# Relative gain of two heater zones

**Model.** Inner (1) and outer (2) graphite heaters sit under a highly conducting plate that carries a silicon carbide wafer. Each zone, plate and wafer together, has one temperature. All quantities are small steady-state deviations from an operating point:

- $u_i$: power of heater $i$, delivered entirely to zone $i$
- $\theta_i$: temperature of zone $i$
- $h_i>0$: loss conductance of zone $i$ to fixed surroundings
- $g>0$: conductance between the zones, through plate and wafer together

The energy balances are

$$u_1=h_1\theta_1+g(\theta_1-\theta_2),\qquad u_2=h_2\theta_2+g(\theta_2-\theta_1).$$

In matrix form $u=K\theta$ and $\theta=Gu$, with

$$K=\begin{pmatrix}h_1+g&-g\\-g&h_2+g\end{pmatrix},\qquad G=K^{-1}=\frac1D\begin{pmatrix}h_2+g&g\\g&h_1+g\end{pmatrix},$$

$$D=h_1h_2+g(h_1+h_2),\qquad \det G=1/D.$$

**Relative gain.** Definition: the gain from $u_1$ to $\theta_1$ at fixed $u_2$, divided by the same gain at fixed $\theta_2$.

- Fixed $u_2$: $G_{11}=(h_2+g)/D$.
- Fixed $\theta_2$: $1/K_{11}=1/(h_1+g)$.

$$\lambda_{11}=G_{11}K_{11}=\frac{(h_1+g)(h_2+g)}{h_1h_2+g(h_1+h_2)}=1+\frac{g^2}{D}$$

**Error in one gain.** Let the true plant $G'$ differ from $G$ in one element, $G'_{11}=(1-\varepsilon)G_{11}$. Then

$$\det G'=\det G-\varepsilon G_{11}G_{22}=\frac{1-\varepsilon\lambda_{11}}{D}.$$

$G'$ is singular at $\varepsilon=1/\lambda_{11}$, where $G_{11}$ is multiplied by

$$1-\frac1{\lambda_{11}}=\frac{g^2}{(h_1+g)(h_2+g)}.$$

Positive $h_1,h_2,g$ give $\det G=1/D>0$, so no change of these conductances to other positive values produces the singular matrix. The error is imposed on the gain element itself.

**Effect on decoupling.** The decoupler $u=Kv$ gives $\theta=v$ on the nominal plant. On the true plant $\theta=Mv$, with

$$M=G'K=\begin{pmatrix}1-\varepsilon\lambda_{11}&\varepsilon gG_{11}\\0&1\end{pmatrix}.$$

- The relative gain multiplies the error in channel 1.
- At $\varepsilon=1/\lambda_{11}$, $\theta_1=\dfrac{g}{h_1+g}\,\theta_2$ for every $v$: the two temperatures can no longer be set independently.
- Add integral control $\dot v=\kappa(r-\theta)$, with $\kappa>0$, constant set points $r$ and a plant that follows $\theta=Mv$ at each instant. The modes evolve at rates $-\kappa(1-\varepsilon\lambda_{11})$ and $-\kappa$. For $\varepsilon>1/\lambda_{11}$ the first mode grows.

**Numbers.** Assumed conductances of a model system: $h_1=$ 2 W/K, $h_2=$ 3 W/K, and the three values of $g$ in the table.  The last column takes $\varepsilon=$ 5 %.

| $g$ (W/K) | $\lambda_{11}$ | singular at $\varepsilon$ (%) | $M_{11}$ |
|---|---|---|---|
| 2 | 1.25 | 80 | 0.938 |
| 20 | 4.77 | 20.9 | 0.761 |
| 200 | 40.8 | 2.45 | −1.04 |

In the last row $M_{11}<0$: the same error that leaves the first two cases stable reverses the sign of channel 1.

**Strong coupling.** At fixed losses

$$\frac{\partial\lambda_{11}}{\partial g}=\frac{g\,[2h_1h_2+g(h_1+h_2)]}{D^2}>0,\qquad \frac{\lambda_{11}}{g}\to\frac1{h_1+h_2}\quad(g\to\infty).$$

The critical error $1/\lambda_{11}$ therefore falls steadily towards zero, as $(h_1+h_2)/g$ for large $g$. Exact decoupling becomes fragile.

The critical error $1/\lambda_{11}$ drops below the table's $\varepsilon=$ 5 % once $g$ exceeds 96.2 W/K. It is plotted against $g$ at fixed $h_1=$ 2 W/K and $h_2=$ 3 W/K, together with the strong-coupling form $(h_1+h_2)/g$, which lies above it and merges with it at large $g$.

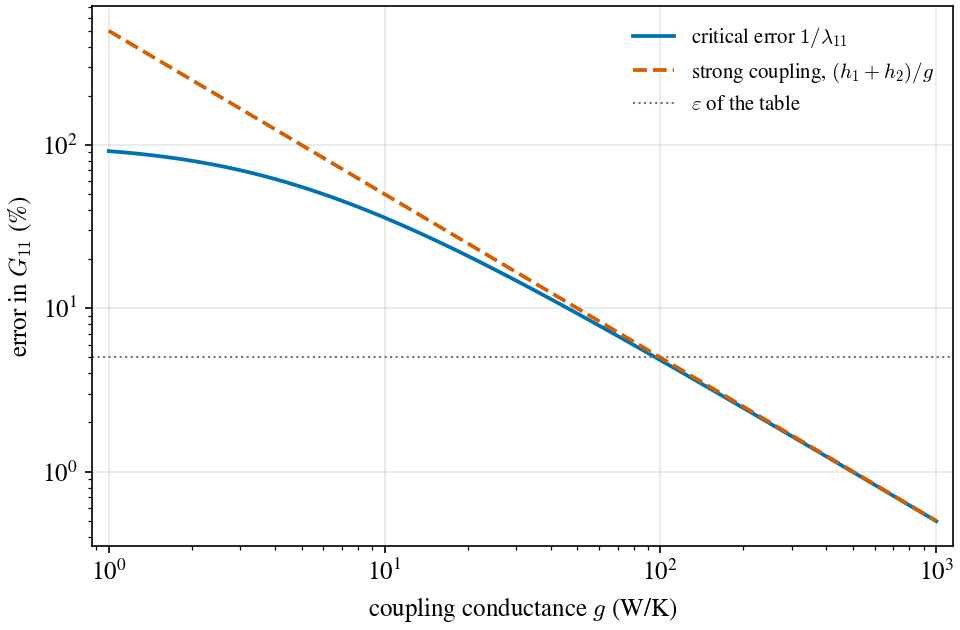

**General statement.** For an invertible $n\times n$ gain matrix define $\lambda_{ij}=G_{ij}(G^{-1})_{ji}$. The matrix determinant lemma gives, for a change of element $ij$ alone,

$$\det\!\left(G-\varepsilon G_{ij}\,e_ie_j^{T}\right)=\det G\,(1-\varepsilon\lambda_{ij}),$$

where $e_i$ are unit column vectors. If $\lambda_{ij}\neq0$, multiplying $G_{ij}$ by $1-1/\lambda_{ij}$ makes the matrix singular. The two-zone result is the case $n=2$, $i=j=1$.